# Logarithmic rank of the Lehmann kernel: IR and DLR size

## 1. Premises and definitions

Set $\hbar=1$ and $\beta=1/k_BT$. Energies are measured from the chemical potential. Let $H$ describe fermions in finitely many orbitals, with eigenstates $|n\rangle$, eigenvalues $E_n$ and $Z=\mathrm{Tr}\,e^{-\beta H}$. For an annihilator $c$ and $0<\tau<\beta$, define the Green function and insert eigenstates:

$$G(\tau)=-\frac1Z\mathrm{Tr}\left[e^{-(\beta-\tau)H}c\,e^{-\tau H}c^\dagger\right]=-\frac1Z\sum_{n,n'}e^{-\beta E_n}e^{-\tau(E_{n'}-E_n)}|\langle n'|c^\dagger|n\rangle|^2 .$$

Define the spectral function

$$\rho(\omega)=\frac1Z\sum_{n,n'}\left(e^{-\beta E_n}+e^{-\beta E_{n'}}\right)|\langle n'|c^\dagger|n\rangle|^2\,\delta(\omega-E_{n'}+E_n).$$

It is non-negative, with total weight $\langle cc^\dagger+c^\dagger c\rangle=1$. On the support of each delta function the bracket equals $e^{-\beta E_n}(1+e^{-\beta\omega})$. This gives the Lehmann representation

$$G(\tau)=-\int\frac{e^{-\tau\omega}}{1+e^{-\beta\omega}}\,\rho(\omega)\,d\omega . \tag{1}$$

The derivation uses two premises.

- **P1.** $G$ has the form (1) with a real measure $\rho$, of either sign, whose weight $\|\rho\|_1=\int|\rho|\,d\omega$ is finite.
- **P2.** $\rho$ vanishes outside $[-\omega_{\max},\omega_{\max}]$, and $\Lambda=\beta\omega_{\max}\ge2$.

Put $t=\tau/\beta\in[0,1]$ and $x=\beta\omega\in[-\Lambda,\Lambda]$, and write $\rho(x)\,dx$ for the same measure. Values at $t=0$ and $t=1$ are one-sided limits. Then

$$G(t)=-\int_{-\Lambda}^{\Lambda}K(t,x)\rho(x)\,dx,\qquad K(t,x)=s(x)\,e^{-tx},\qquad s(x)=\frac1{1+e^{-x}} .$$

Temperature and cutoff now enter through the single number $\Lambda$. We have $0<s<1$ and $s(x)e^{-x}=s(-x)$, and therefore

$$K(t,-x)=K(1-t,x). \tag{2}$$

**Definition.** For $0<\epsilon<1/2$, the $\epsilon$-rank $r_\epsilon$ is the least $r$ for which bounded functions $\phi_l,\psi_l$ exist with

$$\Big|K(t,x)-\sum_{l=1}^r\phi_l(t)\,\psi_l(x)\Big|\le\epsilon\quad\text{on }[0,1]\times[-\Lambda,\Lambda].$$

## 2. Interpolation on one panel

Let $f$ be real and $p\ge1$ times continuously differentiable on $[a,b]$. Take the Chebyshev nodes and their Lagrange polynomials,

$$y_k=\frac{a+b}2+\frac{b-a}2\cos\frac{(k-\frac12)\pi}{p},\qquad \ell_k(y)=\prod_{j\ne k}\frac{y-y_j}{y_k-y_j},\qquad k=1,\dots,p .$$

The interpolant is $Pf=\sum_kf(y_k)\,\ell_k$, of degree less than $p$. Let $w(y)=\prod_k(y-y_k)$.

*Remainder.* Fix a point $y$ that is not a node. Choose the constant $C$ so that $f-Pf-Cw$ vanishes at $y$. This function then has $p+1$ zeros. By Rolle's theorem, applied $p$ times, its $p$-th derivative vanishes at some $\eta\in(a,b)$. Since $(Pf)^{(p)}=0$ and $w^{(p)}=p!$,

$$f(y)-Pf(y)=\frac{f^{(p)}(\eta)}{p!}\,w(y).$$

*Node polynomial.* Put $z=(2y-a-b)/(b-a)\in[-1,1]$. The Chebyshev polynomial $T_p(z)=\cos(p\arccos z)$ vanishes at the nodes and has leading coefficient $2^{p-1}$. Comparing leading coefficients gives $w=2\,[(b-a)/4]^p\,T_p(z)$. With $|T_p|\le1$,

$$|f-Pf|\le2\left(\frac{b-a}4\right)^p\frac{\max|f^{(p)}|}{p!}. \tag{3}$$

## 3. Dyadic panels and the upper bound

Take $x\ge0$ first. The factor $s(x)$ does not depend on $t$, so it does not affect the number of terms, and it cannot enlarge an error because $s<1$. It suffices to interpolate $f(x)=e^{-tx}$ in $x$, for which $|f^{(p)}(x)|=t^pe^{-tx}$.

Let $m=\lceil\log_2\Lambda\rceil$ and $a_j=2^{j-m}\Lambda$ for $j=0,\dots,m$. Then $a_0\le1$ and $a_m=\Lambda$. Split $[0,\Lambda]$ into the inner panel $[0,a_0]$ and the $m$ dyadic panels $[a_{j-1},a_j]$, each of the form $[a,2a]$.

**Dyadic panel.** The width is $a$, and the derivative is largest in modulus at the left end. Equation (3) gives

$$|f-Pf|\le2\cdot4^{-p}\,\frac{(at)^pe^{-at}}{p!}\le2\cdot4^{-p}. \tag{4}$$

The last step holds because $(at)^p/p!$ is one term of the non-negative series for $e^{at}$. The bound contains neither $a$ nor $t$, so the same $p$ serves on every panel and at every time.

**Inner panel.** The width is at most 1 and $e^{-tx}\le1$, so

$$|f-Pf|\le2\cdot4^{-p}\,\frac{t^p}{p!}\le2\cdot4^{-p}. \tag{5}$$

**Negative frequencies.** Reflect the panels and nodes through $x=0$. By (2), the bounds (4) and (5) hold there with $t$ replaced by $1-t$.

**Assembly.** There are $2(m+1)$ panels with $p$ nodes each. Number all nodes $x_k$, $k=1,\dots,N$. Assign each shared end point to one of its two panels. Let $\ell_k$ be the Lagrange polynomial of $|x_k|$ on its positive panel, and define

$$\lambda_k(x)=\frac{s(|x|)}{s(|x_k|)}\,\ell_k(|x|)$$

on the panel of $x_k$, with $\lambda_k=0$ elsewhere. For $x>0$, the identity $e^{-tx_k}=K(t,x_k)/s(x_k)$ turns $s\,Pf$ into $\sum_kK(t,x_k)\lambda_k(x)$. For $x<0$, equation (2) leads to the same sum. Hence on the whole rectangle

$$K_N(t,x)=\sum_{k=1}^NK(t,x_k)\,\lambda_k(x),\qquad|K-K_N|\le2\cdot4^{-p}. \tag{6}$$

The choice $p=\lceil\log_4(2/\epsilon)\rceil$ makes the error at most $\epsilon$.

**Theorem.** For $\Lambda\ge2$ and $0<\epsilon<1/2$,

$$\boxed{\,r_\epsilon\le N=2\left(\lceil\log_2\Lambda\rceil+1\right)\left\lceil\log_4\frac2\epsilon\right\rceil\,} \tag{7}$$

As $\Lambda\to\infty$ and $\epsilon\to0$, $N\sim\ln\Lambda\,\ln(1/\epsilon)/(\ln2)^2$. The first logarithm counts panels and the second counts nodes per panel. Doubling $\Lambda$ adds $2p$ terms. Dividing $\epsilon$ by 4 adds $2(m+1)$ terms.

## 4. A lower bound

Let $n\ge1$ be an integer with $16^n\le\Lambda$ and $n\le1/(4\epsilon)$. Take the frequencies $X_j=16^j$ for $j=1,\dots,n$ and the times $t_i=16^{-i}/4$ for $i=0,\dots,n$. Form the $n\times n$ matrix of differences

$$D_{ij}=K(t_i,X_j)-K(t_{i-1},X_j)=s(X_j)\left[e^{-16^{j-i}/4}-e^{-4\cdot16^{j-i}}\right]>0 .$$

The sum of column $j$ telescopes to $K(t_n,X_j)-K(t_0,X_j)$, which is less than $s(X_j)$. Its diagonal entry is $s(X_j)\,\kappa$, with $\kappa=e^{-1/4}-e^{-4}$. The diagonal entry therefore exceeds the sum of the other entries in its column by more than $s(16)(2\kappa-1)=$ 0.521, which is above $1/2$.

Now take any $r$-term approximation of $K$ with error at most $\epsilon$, and form the same differences from it. The resulting matrix $D'$ has rank at most $r$. Its entries differ from those of $D$ by at most $2\epsilon$, so each column loses at most $2n\epsilon\le1/2$ of its margin. Thus $D'$ is strictly diagonally dominant. By the Levy–Desplanques theorem it is nonsingular, and $r\ge n$. Taking the largest admissible $n$,

$$r_\epsilon\ge\min\left(\lfloor\log_{16}\Lambda\rfloor,\ \left\lfloor\frac1{4\epsilon}\right\rfloor\right). \tag{8}$$

For $\epsilon\le1/(4\log_{16}\Lambda)$, the rank is thus at least $\lfloor\log_{16}\Lambda\rfloor$, while (7) bounds it above by a multiple of $\ln\Lambda\,\ln(1/\epsilon)$.

## 5. Fixed exponentials: the DLR

Integrate (6) against $\rho$. Under P1 and P2,

$$G_N(t)=-\sum_{k=1}^N\gamma_k\,K(t,x_k),\qquad\gamma_k=\int\lambda_k(x)\rho(x)\,dx,\qquad|G-G_N|\le\epsilon\,\|\rho\|_1 . \tag{9}$$

An expansion of this form is a *discrete Lehmann representation* (DLR). The frequencies $x_k$ are fixed by $\Lambda$ and $\epsilon$. The system enters through the $N$ coefficients $\gamma_k$.

**Matsubara form.** Define $G(i\nu)=\int_0^\beta e^{i\nu\tau}G(\tau)\,d\tau$, with $\nu$ an odd multiple of $\pi/\beta$. Since $e^{i\nu\beta}=-1$,

$$-\int_0^\beta\frac{e^{(i\nu-\omega)\tau}}{1+e^{-\beta\omega}}\,d\tau=\frac1{i\nu-\omega}. \tag{10}$$

Hence $G_N(i\nu)=\sum_k\gamma_k/(i\nu-x_k/\beta)$. Integrating the bound in (9) over $\tau$ shows that its error is at most $\beta\epsilon\|\rho\|_1$ at every $\nu$.

**Selection lemma.** Let $\psi_1,\dots,\psi_r$ be bounded and linearly independent functions on a set. The supremum of $|\det[\psi_l(y_k)]|$ over points $y_1,\dots,y_r$ is then finite and positive. Choose points at which the determinant reaches at least half of it.

By Cramer's rule, every $\psi$ in the span obeys $\psi(y)=\sum_k\psi(y_k)L_k(y)$. Here $L_k(y)$ is the determinant with $y_k$ replaced by $y$, divided by the chosen determinant, so $|L_k|\le2$. If $f=\psi+e$ with $|e|\le\delta$, the part $\psi$ cancels in the following difference, and

$$\Big|f(y)-\sum_kf(y_k)L_k(y)\Big|=\Big|e(y)-\sum_ke(y_k)L_k(y)\Big|\le(1+2r)\,\delta . \tag{11}$$

The lemma has two consequences.

1. *Fewer frequencies.* Take a minimal approximation, with $r=r_\epsilon$. Its $\psi_l$ are independent, since otherwise a term could be removed. Apply (11) to $f(x)=K(t,x)$. The chosen points and the $L_k$ do not depend on $t$. So a DLR with $r_\epsilon$ fixed exponentials exists, with error at most $(1+2r_\epsilon)\,\epsilon\,\|\rho\|_1$.
2. *Sampling.* The $N$ exponentials in (9) have distinct rates and are therefore independent on $[0,1]$. Apply (11) to $f=G$. There are $N$ fixed times whose values of $G$ determine it on the whole interval to within $(1+2N)\,\epsilon\,\|\rho\|_1$.

## 6. Singular values: the IR

The kernel is square integrable on the rectangle, so it has a singular value expansion

$$K(t,x)=\sum_{l\ge1}\sigma_l\,u_l(t)\,v_l(x),\qquad\sigma_1\ge\sigma_2\ge\dots\ge0 .$$

The $u_l$ are orthonormal on $[0,1]$ with measure $dt$, and the $v_l$ on $[-\Lambda,\Lambda]$ with measure $dx$. These functions define the *intermediate representation* (IR). Its size $N_{\rm IR}$ is defined here as the number of $\sigma_l$ greater than $\epsilon$. From $\int u_lK\,dt=\sigma_lv_l$,

$$G_l=\int u_lG\,dt=-\sigma_l\,\rho_l,\qquad\rho_l=\int v_l\,\rho\,dx . \tag{12}$$

By the Schmidt–Eckart–Young theorem, the truncated expansion has the least mean-square error among kernels of a given rank. For any $p\ge1$ and $N=2(m+1)p$, therefore,

$$\sum_{l>N}\sigma_l^2\le\iint|K-K_N|^2\,dt\,dx .$$

Evaluate the right side panel by panel, keeping the $t$ dependence in (4). A dyadic panel has width $a$. Extending the time integral to infinity bounds its contribution by

$$4\cdot16^{-p}\,a\int_0^\infty\frac{(at)^{2p}e^{-2at}}{(p!)^2}\,dt=2\cdot16^{-p}\binom{2p}{p}4^{-p}\le16^{-p},$$

because $\binom{2p}{p}4^{-p}=\prod_{k=1}^p\left(1-\frac1{2k}\right)\le\frac12$. By (5), an inner panel contributes at most

$$\frac{4\cdot16^{-p}}{(2p+1)(p!)^2}\le\frac43\,16^{-p}.$$

There are $2m$ dyadic panels and two inner ones, so the total is less than $(2m+3)\,16^{-p}$. The first term of the tail is at most the whole tail:

$$\sigma_{2(m+1)p+1}\le\sqrt{2m+3}\;4^{-p}.$$

The singular values thus fall at least exponentially, by a factor 4 in this bound for every $2(m+1)$ indices. Choosing $p$ to make the right side at most $\epsilon$ gives

$$N_{\rm IR}\le2(m+1)\left\lceil\log_4\frac{\sqrt{2m+3}}{\epsilon}\right\rceil . \tag{13}$$

For $\epsilon\le(2m+3)^{-1/2}$ the argument of the logarithm is at most $\epsilon^{-2}$. Then $N_{\rm IR}\le2(m+1)\lceil\log_2(1/\epsilon)\rceil$, which is again of order $\ln\Lambda\,\ln(1/\epsilon)$.

## 7. What survives noise

**Pointwise noise.** Suppose the data equal $G$ plus an unknown error of modulus at most $\epsilon$ at each $t$, and take $N$ from (7). The map $\rho\mapsto(\gamma_1,\dots,\gamma_N)$ is linear. Any linear space of spectral changes with dimension above $N$ therefore contains a nonzero $\delta\rho$ whose $\gamma_k$ all vanish. Scale it to $\|\delta\rho\|_1=1$. By (9), $|\delta G|\le\epsilon$, so this change can be mistaken for noise. A space in which every change of unit weight rises above the noise has dimension at most $N$.

**Positive spectra.** The ambiguity persists for non-negative, normalised spectra. Choose any $N+2$ distinct frequencies in $[-\Lambda,\Lambda]$ and put unknown real weights on them. Require all $\gamma_k$ and the total weight to vanish. These are $N+1$ homogeneous equations, so a nonzero solution exists.

Its positive and negative parts have equal weight. Scale both to weight 1 and call them $\rho_+$ and $\rho_-$. They are non-negative, have no pole in common and share all $\gamma_k$. By (9), both Green functions lie within $\epsilon$ of the same $G_N$. Data equal to that $G_N$ cannot distinguish them.

**Mean-square noise.** Suppose instead that the error has $L^2$ norm at most $\epsilon$, and let $\delta\rho$ have unit $L^2$ norm. By (12), $\|\delta G\|_2^2=\sum_l\sigma_l^2\,\delta\rho_l^2$. This exceeds $\epsilon^2$ if $\delta\rho$ lies in the span of the first $N_{\rm IR}$ functions $v_l$. It is at most $\epsilon^2$ if $\delta\rho$ is orthogonal to them. In this sense $N_{\rm IR}$ spectral components survive the noise, and (13) bounds their number.

## 8. Illustration: all-electron second-order Green function of a model H₂O

**Model.** Keep all ten electrons of H₂O in seven spatial orbitals, with these assumed Hartree–Fock levels:

- one filled core level at $e_c=$ −550 eV;
- four filled valence levels at $e_v=$ −10 eV;
- two empty levels at $e_e=$ 10 eV.

Assume an interaction $U\,n_{d\uparrow}n_{d\downarrow}$ with $U=$ 20 eV, acting in one orbital $d$ that has equal amplitude on all seven. Its first-order effect is contained in the levels. The results below are the model's, not the molecule's. The temperature is 300 K and the tolerance is $\epsilon=$ 1 × 10⁻⁶.

Collecting degenerate levels, the reference Green function of $d$ is

$$g(i\nu)=\sum_{q=c,v,e}\frac{\alpha_q^2}{i\nu-e_q},\qquad\alpha=\frac{(1,\,2,\,\sqrt2)}{\sqrt7}.$$

**Self-energy.** The second-order self-energy of this interaction, evaluated once with $g$, is $\Sigma(\tau)=U^2g(\tau)^2g(\beta-\tau)$. By (2), each of its terms contains a product of three kernels. Using $s(x)e^{-x}=s(-x)$,

$$K(t,x)K(t,y)K(t,-z)=\left[s(x)s(y)s(-z)+s(-x)s(-y)s(z)\right]K(t,x+y-z).$$

So $\Sigma$ has the form (1), with poles at $e_q+e_{q'}-e_{q''}$. The factor $s(-\beta e_q)$ is the occupation of level $q$. As part of the model, set it to 1 for filled and 0 for empty levels in the bracket. The bracket is then 1 if $q,q'$ are both filled and $q''$ is empty, or the reverse, and 0 otherwise. Summing $U^2\alpha_q^2\alpha_{q'}^2\alpha_{q''}^2$ over these cases and using (10) gives $\Sigma(i\nu)=\sum_jb_j^2/(i\nu-\xi_j)$, with five poles:

| $\xi_j$ | value (eV) | $7^3\,b_j^2/U^2$ |
|---|---|---|
| $2e_c-e_e$ | -1110 | 2 |
| $e_c+e_v-e_e$ | -570 | 16 |
| $2e_v-e_e$ | -30 | 32 |
| $2e_e-e_v$ | 30 | 16 |
| $2e_e-e_c$ | 570 | 4 |

**Green function and cutoff.** Dyson's equation gives $G=1/(g^{-1}-\Sigma)$. Introduce the real symmetric $8\times8$ matrix

$$M=\begin{pmatrix}\mathrm{diag}(e_q)&\alpha b^{\mathsf T}\\ b\,\alpha^{\mathsf T}&\mathrm{diag}(\xi_j)\end{pmatrix}.$$

Eliminating the lower block, the upper block of $(i\nu-M)^{-1}$ is $[i\nu-\mathrm{diag}(e_q)-\Sigma\,\alpha\alpha^{\mathsf T}]^{-1}$. By the Sherman–Morrison formula, its expectation value in $\alpha$ is $g/(1-g\Sigma)=G$. The poles of $G$ are therefore eigenvalues of $M$. Their weights, the residues $1/\partial_\omega(g^{-1}-\Sigma)$, are non-negative and sum to $|\alpha|^2=1$. This establishes P1 with $\|\rho\|_1=1$.

Let $W=\max|e_q|$. The diagonal part of $M$ has norm at most $3W$. The off-diagonal part has norm $|\alpha||b|<U$, since $|b|^2=\frac57\cdot\frac27\,U^2$. By the triangle inequality, P2 holds with $\omega_{\max}=3W+U=$ 1670 eV. Diagonalisation puts the outermost poles at -1110 eV and 570 eV, inside this window.

**DLR size.** Here $\Lambda=$ 6.46 × 10⁴, so $m=$ 16 and $p=$ 11. Equation (7) gives $N=$ 374 fixed exponentials. By (6), the error is at most $2\cdot4^{-p}=$ 4.8 × 10⁻⁷ at every time. Evaluating (9) for the eight poles gives:

| $\beta-\tau$ (eV⁻¹) | $G$ | error of $G_N$, in modulus |
|---|---|---|
| 0.01 | −0.505 | 2.1 × 10⁻¹¹ |
| 0.3 | −0.0325 | 3.2 × 10⁻¹¹ |
| 1 | −5.04 × 10⁻⁵ | 3.9 × 10⁻¹⁰ |

All three errors lie below the bound.

**IR size.** The $\sigma_l^2$ are the eigenvalues of the integral operator with kernel

$$Q(x,y)=\int_0^1K(t,x)K(t,y)\,dt=\frac{\tanh(x/2)+\tanh(y/2)}{2(x+y)},$$

continued to $y=-x$ by its limit. Since $Q(-x,-y)=Q(x,y)$, the problem splits into even and odd parts, with kernels $Q(x,y)\pm Q(x,-y)$ on $[0,\Lambda]$. Substitute $x=\sinh(\sin\theta\,\mathrm{arsinh}\,\Lambda)$ and apply the midpoint rule with 64 nodes on $0<\theta<\pi/2$. In this discretisation $N_{\rm IR}=$ 60 singular values exceed $\epsilon$, below the bound of 408 from (13). This is the number of spectral components in the window that survive mean-square noise $\epsilon$.

**Cost of the core.** Without the core level, the same cutoff formula gives $\omega_{\max}=$ 50 eV, $\Lambda=$ 1930 and $N=$ 264. Keeping all electrons multiplies the cutoff by 33.4 and the number of exponentials in (7) by 1.42.

The plot below shows $N$ from (7) against $\Lambda$ for the tolerances $\epsilon=$ 0.001, 1 × 10⁻⁶ and 1 × 10⁻⁹, with the model's two cutoffs at 300 K marked. Each doubling of $\Lambda$ adds a step of height $2p$, so on the logarithmic axis the staircases rise at a constant mean slope, which is steeper for a smaller tolerance. On the middle curve the steps have height 22, and keeping the core level raises $N$ only from 264 to 374.

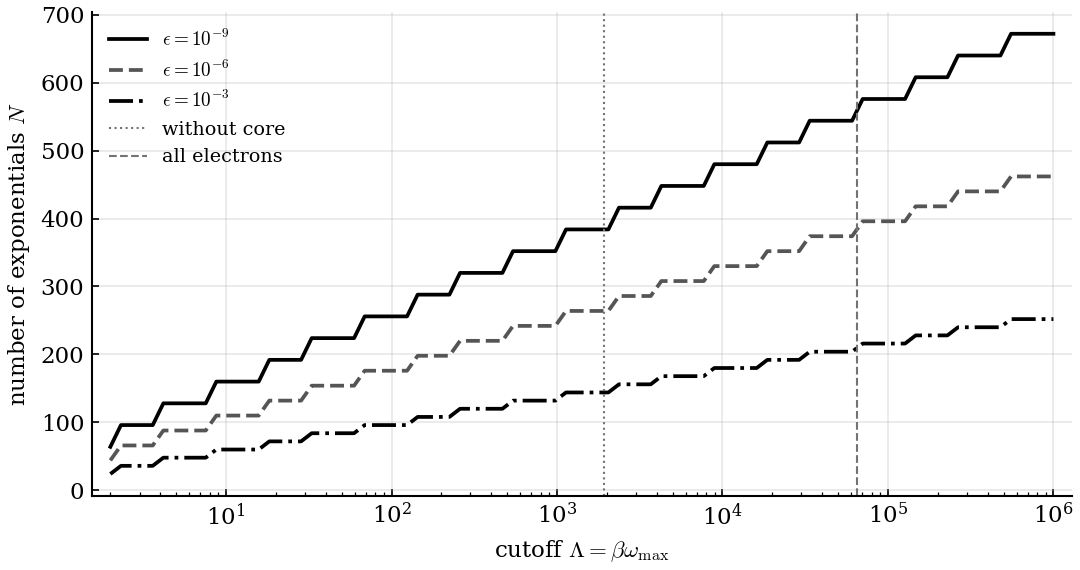

